\section*{Avalanche pinch-in under a circular emitter: response of the current limit}

\subsection*{Model and conventions}

A model npn InP HBT has a circular emitter of radius $a$. A ring base contact adjoins the emitter edge at $r=a$.

Premises:
\begin{itemize}
\item The flow is steady and axisymmetric, and the temperature $T$ is uniform.
\item The base under the emitter is a thin sheet of uniform sheet resistance $R_s$.
\item The emitter is an equipotential without series resistance. The contact adds no resistance either.
\item The common-base transport factor $\alpha$ and the collector multiplication factor $M$ do not depend on position or current.
\end{itemize}

The emitter current density $J$ and the emitter current $I$ are counted as positive magnitudes. With $V(r)$ the local base--emitter voltage and $V_T=k_BT/q$, the forward-biased junction obeys
\begin{equation}
J(r)=J_s\,e^{V(r)/V_T}.
\end{equation}

The collector current is $\alpha M I$. The current entering through the base contact is therefore
\begin{equation}
I_B=I-\alpha M I=-kI,\qquad k=\alpha M-1>0 .
\end{equation}
The minus sign means that holes made by avalanche leave through the base contact. They flow outward, so the base potential is highest at the centre. The junction there has the largest forward bias, and the emitter current contracts towards the centre. This is pinch-in.

\subsection*{The limit}

Let $I(r)$ be the emitter current inside radius $r$, so that $dI/dr=2\pi rJ$. The outward base current through the circle of radius $r$ is $kI(r)$. Ohm's law for the sheet gives
\begin{equation}
\frac{dV}{dr}=-\frac{kR_s}{2\pi r}\,I(r).
\end{equation}
The junction law turns this into $dJ/dr=-kR_sIJ/(2\pi rV_T)$. Hence
\begin{equation}
\frac{d(r^2J)}{dr}=2rJ+r^2\frac{dJ}{dr}
=\frac{1}{\pi}\frac{dI}{dr}-\frac{kR_s}{4\pi^2V_T}\,I\,\frac{dI}{dr}.
\end{equation}
At the centre $J$ is finite, so $r^2J$ and $I$ both vanish there. Integration from the centre gives
\begin{equation}
\pi r^2J(r)=I(r)\left[1-\frac{I(r)}{I_{\rm crit}}\right],
\qquad
I_{\rm crit}=\frac{8\pi V_T}{kR_s}=\frac{8\pi k_BT}{q\,kR_s}.
\end{equation}
The left side is positive for $r>0$. Thus $I(r)<I_{\rm crit}$ at every radius, including the edge.

To see that the bound is approached, insert $J=(dI/dr)/(2\pi r)$ and integrate once more:
\begin{equation}
I(r)=I_{\rm crit}\frac{r^2}{r^2+b^2},\qquad
J(r)=\frac{I_{\rm crit}}{\pi}\frac{b^2}{(r^2+b^2)^2}.
\end{equation}
The length $b$ follows from the total current $I=I(a)$. With $u=I/I_{\rm crit}$,
\begin{equation}
b^2=a^2\,\frac{1-u}{u}.
\end{equation}
Each $u$ between 0 and 1 has a solution. As $b\to0$ the total current tends to $I_{\rm crit}$ from below.

Three measures of the state follow. The ratio of centre to edge density is
\begin{equation}
C=\frac{J(0)}{J(a)}=\frac{1}{(1-u)^2}.
\end{equation}
The radius $r_h$ that encloses half of the emitter current satisfies
\begin{equation}
\frac{r_h}{a}=\sqrt{\frac{1-u}{2-u}} .
\end{equation}
The edge voltage, which is also the contact voltage relative to the emitter, is
\begin{equation}
V_a=V_T\ln\frac{I(1-I/I_{\rm crit})}{\pi a^2J_s},
\qquad
\frac{dV_a}{dI}=V_T\left(\frac1I-\frac1{I_{\rm crit}-I}\right).
\end{equation}
The slope is positive below $I_{\rm crit}/2$ and negative above it.

\subsection*{Question}

The base case has $R_s=700\,\Omega$ per square, $k=0.1$ and $T=300$ K. The assumed emitter radius is $2\,\mu$m, and a current source sets $I=4$ mA. The limit is
\begin{equation}
I_{\rm crit}=9.28\ \mathrm{mA}.
\end{equation}

How does the limit respond to each of the following changes, made one at a time from the base case?
\begin{itemize}
\item[A.] The sheet resistance becomes $1000\,\Omega$ per square.
\item[B.] The multiplication factor $M$ rises by $2\,\%$ at fixed $\alpha$.
\item[C.] The temperature becomes $400$ K, with $R_s$ and $k$ held.
\item[D.] The emitter radius becomes $1\,\mu$m.
\item[E.] A voltage source replaces the current source, and $V_a$ is raised slowly from the low-current state.
\end{itemize}

\subsection*{Prediction by reasoning}

\textbf{A: down.} The same outward base current now makes a larger voltage difference between centre and edge. A given contraction is reached at a smaller current. The product $R_sI$ sets the voltage difference, so the limit falls as $1/R_s$.

\textbf{B: down, by a larger fraction than $M$ rises.} The base current is the difference between $\alpha MI$ and $I$. A rise of $M$ adds to this difference in proportion to $\alpha M$, while the difference itself is proportional to $\alpha M-1$. The relative change is therefore magnified by $\alpha M/(\alpha M-1)=(1+k)/k$.

\textbf{C: up.} The density ratio between two points is $e^{\Delta V/V_T}$. A larger $V_T$ makes the junction less responsive to the same $\Delta V$. More current is needed for the same contraction, and the limit rises in proportion to $T$. The saturation density $J_s$ may change with temperature, but it multiplies $J$ everywhere and does not enter $I_{\rm crit}$.

\textbf{D: no change.} Ohm's law for the sheet can be written
\begin{equation}
\frac{dV}{d\ln r}=-\frac{kR_s}{2\pi}\,I(r).
\end{equation}
It contains no length. A smaller disc has a shorter radial path, but the same current passes through proportionally shorter circles. The two effects cancel. At fixed current the profile keeps its shape in $r/a$, and all densities grow as $1/a^2$.

\textbf{E: the bound stays, the reachable current drops.} The bound follows from the sheet and junction laws, which do not depend on the source. The voltage $V_a$, however, has a maximum as a function of $I$. A rising voltage can lead the current along the first branch as far as this maximum, which lies at half the limit.

\subsection*{Calculation}

For changes of $R_s$, $k$ and $T$ the result gives
\begin{equation}
\frac{I_{\rm crit}'}{I_{\rm crit}}=\frac{T'}{T}\,\frac{R_s}{R_s'}\,\frac{k}{k'} .
\end{equation}

\textbf{A.} The ratio is $R_s/R_s'=0.700$, and the new limit is $6.50$ mA.

\textbf{B.} Let $\delta$ be the relative rise of $M$. Since $\alpha M=1+k$,
\begin{equation}
k'=(1+k)(1+\delta)-1=k+(1+k)\delta=0.122.
\end{equation}
The new limit is $7.61$ mA, a fall of $18.0\,\%$. For small changes at fixed $\alpha$,
\begin{equation}
\frac{dI_{\rm crit}}{I_{\rm crit}}=\frac{dT}{T}-\frac{dR_s}{R_s}-\frac{1+k}{k}\,\frac{dM}{M}.
\end{equation}
The magnification factor is $11$. The linear estimate of the fall is $22\,\%$. It is larger than the finite result because $1/(1+z)>1-z$ for $z>0$.

\textbf{C.} The ratio is $T'/T=1.33$, and the new limit is $12.4$ mA.

\textbf{D.} The limit stays at $9.28$ mA. At the set current the mean density $I/(\pi a^2)$ goes from $0.318$ to $1.27$ mA/$\mu$m$^2$. The centre density is the mean density divided by $1-u$. It goes from $0.559$ to $2.24$ mA/$\mu$m$^2$. With $J_s$ fixed, the edge voltage rises by
\begin{equation}
\Delta V_a=2V_T\ln\frac{a}{a'}=35.8\ \mathrm{mV}.
\end{equation}

\textbf{E.} The edge voltage depends on current through
\begin{equation}
u(1-u)=\frac14-\left(u-\frac12\right)^2 .
\end{equation}
Its maximum lies at $u=1/2$, which gives
\begin{equation}
I=\frac{I_{\rm crit}}2=4.64\ \mathrm{mA},\qquad
V_{a,\max}=V_T\ln\frac{I_{\rm crit}}{4\pi a^2J_s}.
\end{equation}
Above $V_{a,\max}$ the model has no steady axisymmetric solution. Below it, each voltage belongs to two currents, whose sum is $I_{\rm crit}$.

\subsection*{State at the same source current}

The current source still supplies $4$ mA in the following table. The current lies below the limit in every row, so a steady solution exists in each.

\begin{center}
\begin{tabular}{lccccc}
Case & $I_{\rm crit}$ (mA) & $u$ & $C$ & $r_h/a$ & $dV_a/dI$ ($\Omega$)\\
\hline
Base & $9.28$ & $0.431$ & $3.09$ & $0.602$ & $1.57$\\
A & $6.50$ & $0.616$ & $6.77$ & $0.527$ & $-3.89$\\
B & $7.61$ & $0.526$ & $4.45$ & $0.567$ & $-0.702$\\
C & $12.4$ & $0.323$ & $2.18$ & $0.635$ & $4.50$\\
D & $9.28$ & $0.431$ & $3.09$ & $0.602$ & $1.57$\\
\end{tabular}
\end{center}

Changes A and B raise $u$ and strengthen the contraction. They also move the operating point past the voltage maximum, so the slope changes sign. Change C lowers $u$ and weakens the contraction. Change D leaves every listed quantity as it was.

The voltage maximum responds as well. At fixed $T$, $a$ and $J_s$ it shifts by $V_T\ln(I_{\rm crit}'/I_{\rm crit})$. This is $-9.22$ mV for change A and $-5.14$ mV for change B. For change C the shift also requires $J_s(T)$, which the premises leave open.

The plot below shows the edge voltage against the emitter current for the base case and changes A and B, at $T=300$ K and with $a$ and $J_s$ held fixed. Voltages are counted from the maximum of the base case. Both changes move the maximum to a lower current and a lower voltage, so the source current of $4$ mA lies on the rising branch in the base case but on the falling branch after either change.

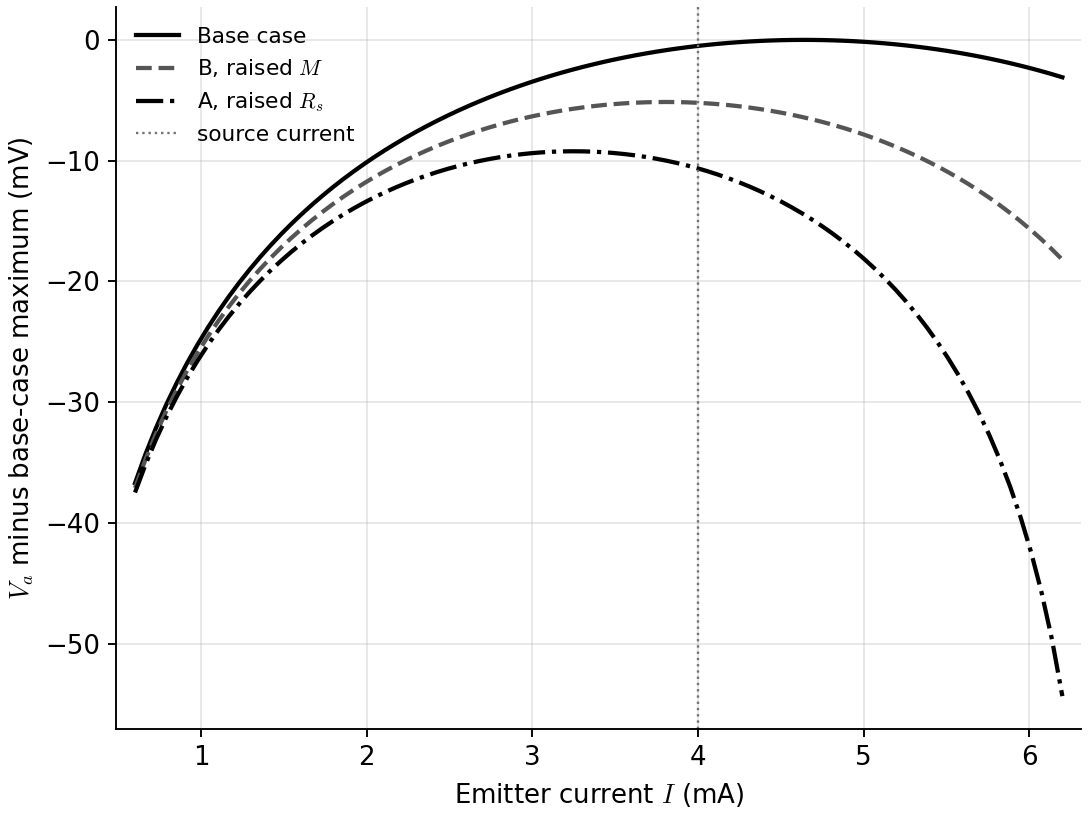

\subsection*{Two changes that cancel}

Changes B and C act in opposite directions. With $R_s$ fixed and $k'$ held at its raised value, the original limit returns when $T'/k'=T/k$:
\begin{equation}
T'=T\,\frac{k'}{k}=366\ \mathrm{K}.
\end{equation}
A rise of $2\,\%$ in $M$ is thus offset by a temperature rise of $22\,\%$. The ratio of the two percentages is the magnification factor $(1+k)/k$.